# Inferring the charge and radius of an oxide precipitate from iron capture rates

## The exercise

Three pieces of high-resistivity silicon contain the same population of small spherical oxide precipitates, with density $N=$ 10¹² cm$^{-3}$. Mobile iron ions of charge $+e$ diffuse at 300 K and are captured at the precipitates. Charge frozen into the oxide gives each precipitate the charge $-Ze$ in the first piece, zero in the second and $+Ze$ in the third, where $Z$ is a positive integer. The iron concentration decays exponentially in each piece, with the following rates. The data were made for this exercise and are rounded as measurements are; their errors are independent standard errors.

| Precipitate charge | Symbol | Rate (s$^{-1}$) | Standard error (s$^{-1}$) |
|---|---|---|---|
| $-Ze$ | $k_-$ | 1.53 × 10⁻⁷ | 4 × 10⁻⁹ |
| $0$ | $k_0$ | 7.4 × 10⁻⁸ | 2 × 10⁻⁹ |
| $+Ze$ | $k_+$ | 3.1 × 10⁻⁸ | 1.5 × 10⁻⁹ |

The iron diffusivity is an assumed parameter, $D=$ 10⁻¹⁴ cm$^2$ s$^{-1}$. The relative permittivity of silicon is $\varepsilon_r=$ 11.7 (compiled value at 300 K, Ioffe Institute). The hole density is $p=$ 5 × 10¹³ cm$^{-3}$, and the initial iron density is 5 × 10¹⁰ cm$^{-3}$. Find $Z$ and the precipitate radius $r_0$, with their errors.

The model rests on these premises:

- The precipitate charge is spherically symmetric, and the ion feels its Coulomb field. Image forces from the permittivity step and elastic forces are left out.
- Screening is left out at first and bounded at the end.
- An ion that reaches $r=r_0$ is captured. The precipitates act independently, and there are no other sinks.
- The iron remains unpaired and keeps its charge $+e$. The three pieces share the same $D$, $N$ and $r_0$.

The initial iron density corresponds to 0.050 ions per precipitate, which bounds the mean number captured. The precipitate charge is therefore treated as constant.

## From the Coulomb energy to the capture rate

Let $U(r)$ be the energy of the ion, with $U(\infty)=0$, and let $u=U/k_BT$. With the Einstein relation, the inward current through a sphere of radius $r$ is

$$
I=4\pi r^2D\left(\frac{dc}{dr}+c\,\frac{du}{dr}\right)
=4\pi r^2D\,e^{-u}\frac{d}{dr}\left(c\,e^{u}\right).
$$

In the steady state $I$ does not depend on $r$. Dividing by $4\pi r^2De^{-u}$ and integrating from $c(r_0)=0$ to $c(\infty)=c_\infty$ gives

$$
I=4\pi D R\,c_\infty,\qquad
\frac1R=\int_{r_0}^{\infty}\frac{e^{u(r)}}{r^2}\,dr .
$$

The length $R$ is the effective capture radius. For $N$ independent precipitates per volume, the mean concentration obeys $dc/dt=-kc$ with $k=4\pi DNR$.

Define the positive Coulomb length

$$
R_c=Z\ell,\qquad
\ell=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT}.
$$

Attraction means $u=-R_c/r$, and repulsion means $u=+R_c/r$. The substitution $v=1/r$ turns the integral into that of an exponential between $0$ and $1/r_0$. With $x=R_c/r_0$,

$$
R_-=\frac{R_c}{1-e^{-x}},\qquad
R_+=\frac{R_c}{e^{x}-1},\qquad R_0=r_0 .
$$

Here the subscript gives the sign of the precipitate charge, so $R_-$ belongs to attraction. The neutral result is the limit $R_c\to0$ of either charged one.

The steady profile can follow the slow decay if its diffusion time $R_-^2/D$ is short compared with $1/k_-$. The ratio of these times is $k_-R_-^2/D=4\pi NR_-^3$. The data give 2.3 × 10⁻⁵ for it.

## Inverting the two charged rates

The two capture radii have a simple difference and a simple ratio:

$$
R_--R_+=R_c\left(\frac{e^x}{e^x-1}-\frac1{e^x-1}\right)=R_c,
\qquad
\frac{R_-}{R_+}=\frac{e^x-1}{1-e^{-x}}=e^x .
$$

Since each rate is $4\pi DN$ times its capture radius,

$$
x=\ln\frac{k_-}{k_+},\qquad
R_c=\frac{k_--k_+}{4\pi DN},\qquad
r_0=\frac{k_--k_+}{4\pi DN\,\ln(k_-/k_+)} .
$$

The data yield $x=$ 1.60, $R_c=$ 9.71 nm and $r_0=$ 6.08 nm. At this temperature $\ell=$ 4.76 nm, so the inferred charge number, before its integer nature is used, is $Z=R_c/\ell=$ 2.04.

The neutral piece supplies a test in which $D$ and $N$ cancel. Because $k_0=4\pi DNr_0$, the model requires

$$
k_0=\frac{k_--k_+}{\ln(k_-/k_+)} .
$$

The right side is the logarithmic mean of the two charged rates. It equals 7.64 × 10⁻⁸ s$^{-1}$, to be compared with the measured 7.4 × 10⁻⁸ s$^{-1}$.

The curves from the two charged pieces cross at $Z=$ 2.04 and $r_0=$ 6.08 nm, close to the integer 2, and the horizontal line from the neutral piece passes just below the crossing, at 5.89 nm. Each line gives the radius that reproduces one measured rate when $Z$ is treated as a continuous variable, with $D=$ 10⁻¹⁴ cm$^2$ s$^{-1}$, $N=$ 10¹² cm$^{-3}$ and a temperature of 300 K held fixed.

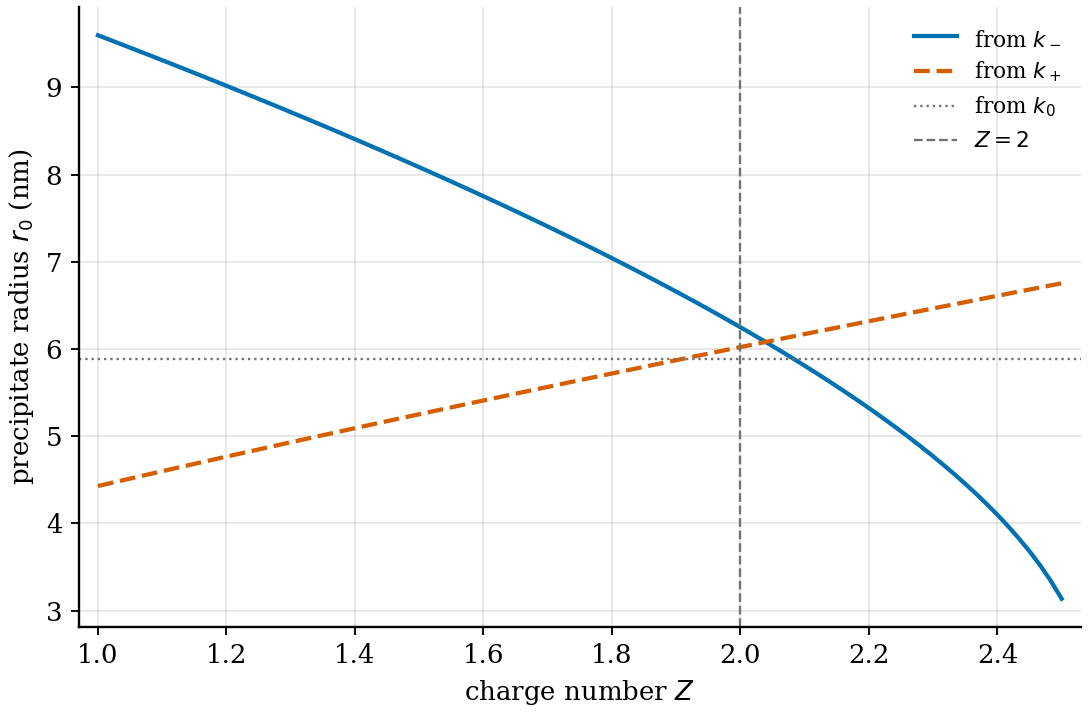

## How the errors carry through

Let $f_-$ and $f_+$ be the fractional standard errors of $k_-$ and $k_+$. For small changes at fixed $DN$, differentiation of the inversion formulas gives

$$
\delta\ln R_c=a_-\,\delta\ln k_- -a_+\,\delta\ln k_+,
\qquad
a_-=\frac1{1-e^{-x}},\quad a_+=\frac1{e^x-1},
$$

and, since $\ln r_0=\ln R_c-\ln x$ with $\delta x=\delta\ln k_--\delta\ln k_+$,

$$
\delta\ln r_0=w_-\,\delta\ln k_-+w_+\,\delta\ln k_+,
\qquad
w_-=a_--\frac1x,\quad w_+=\frac1x-a_+ .
$$

The inequalities $1-e^{-x}<x<e^x-1$ make both weights $w_\pm$ positive, and $a_--a_+=1$ makes their sum one. The fractional error of $r_0$ therefore cannot exceed the larger of $f_-$ and $f_+$. The coefficients $a_\pm$ behave differently: both grow as $1/x$ when $x\to0$, because a weak charge must then be found from the difference of two nearly equal rates.

For independent errors, to first order,

$$
\frac{\sigma(R_c)}{R_c}=\sqrt{a_-^2f_-^2+a_+^2f_+^2},\qquad
\frac{\sigma(r_0)}{r_0}=\sqrt{w_-^2f_-^2+w_+^2f_+^2},
$$

$$
\sigma(x)=\sqrt{f_-^2+f_+^2}.
$$

The weights for $r_0$ are $w_-=$ 0.628 and $w_+=$ 0.372. The fractional errors are 3.5 percent for $R_c$ and 2.4 percent for $r_0$ at the assumed $D$. Hence

- $Z=$ 2.04 with standard error 0.07;
- $r_0=$ 6.08 nm with standard error 0.15 nm.

These two estimates share the same data, so their errors are correlated. Their logarithms have the covariance

$$
\operatorname{cov}(\ln R_c,\ln r_0)=a_-w_-f_-^2-a_+w_+f_+^2,
$$

which corresponds to a correlation coefficient of 0.37.

The same propagation judges the neutral test. The predicted $k_0$ has the fractional error of $r_0$, since both are the same function of the rates apart from the constant $4\pi DN$. Adding the independent error of the measured $k_0$ in quadrature gives a standard error of 2.7 × 10⁻⁹ s$^{-1}$ for the difference between prediction and measurement. The actual difference is 0.89 of these standard errors, so the three rates are consistent with the model.

## Using the fact that the charge is an integer

The rates alone cannot fix all three unknowns $Z$, $r_0$ and $DN$. For any positive $s$, the replacement

$$
Z\to sZ,\qquad r_0\to sr_0,\qquad DN\to DN/s
$$

leaves $x$ and all three rates unchanged. The assumed diffusivity selects one member of this family, and the integer condition then corrects a moderate error in that choice.

At the assumed $D$, the estimate of $Z$ lies within one standard error of 2 and more than five standard errors from both 1 and 3. This selects $Z=2$. If the true product $DN$ is $f$ times the value used, the estimate becomes $Z/f$. Its central value still rounds to 2 for $f$ between 0.816 and 1.36. The choice of integer is thus conditional on $DN$ being known within this range.

Once $Z=2$ is adopted, $R_c=2\ell$ is known without the rates, and

$$
r_0=\frac{2\ell}{\ln(k_-/k_+)},\qquad
D=\frac{k_--k_+}{8\pi N\ell}.
$$

This gives $r_0=$ 5.96 nm with standard error 0.21 nm, and $D=$ 1.02 × 10⁻¹⁴ cm$^2$ s$^{-1}$ with a fractional error of 3.5 percent from the rates. A fractional error in $N$ would enter $D$ with the opposite sign, but it would not enter this $r_0$.

The fractional error of the new radius is $\sigma(x)/x$, or 3.4 percent. For these data it is larger than the 2.4 percent found at fixed $DN$, a figure that contains no uncertainty of $DN$. If $DN$ has an independent fractional standard error $\eta$, the first estimate has the total fractional error $\sqrt{[\sigma(r_0)/r_0]^2+\eta^2}$. The integer route is the more precise one when $\eta$ exceeds 2.4 percent.

## A bound on screening

Let the holes screen the precipitate linearly, with the Debye length

$$
\lambda=\sqrt{\frac{\varepsilon_0\varepsilon_rk_BT}{e^2p}} .
$$

The Coulomb energy outside the sphere is then multiplied by

$$
S(r)=\frac{e^{-(r-r_0)/\lambda}}{1+r_0/\lambda}.
$$

Since $e^{-y}\ge1-y$, it follows that $0\le1-S(r)\le r/\lambda$. The exponent $R_c/r$ is thus reduced by at most $R_c/\lambda$ at every $r$. Consequently, screening lowers $R_-$ by at most the factor $e^{-R_c/\lambda}$ and raises $R_+$ by at most the factor $e^{R_c/\lambda}$. The measured logarithm then satisfies

$$
x-\frac{2R_c}{\lambda}\le\ln\frac{k_-}{k_+}\le x .
$$

For $Z=2$, $\lambda=$ 578 nm and $2R_c/\lambda=$ 0.033. This bound is smaller than $\sigma(x)=$ 0.055. Correcting for the largest allowed screening would lower the radius from 5.96 nm to 5.84 nm. The same extreme correction applied to both rates raises the estimate of $Z$ at the assumed $D$ to 2.09, which still rounds to 2.

## Answer

Within the stated model and the range of $DN$ derived above, each charged precipitate carries two elementary charges. Its radius is 5.96 nm, with a standard error of 0.21 nm from the rates and a one-sided screening correction of at most 0.12 nm downward.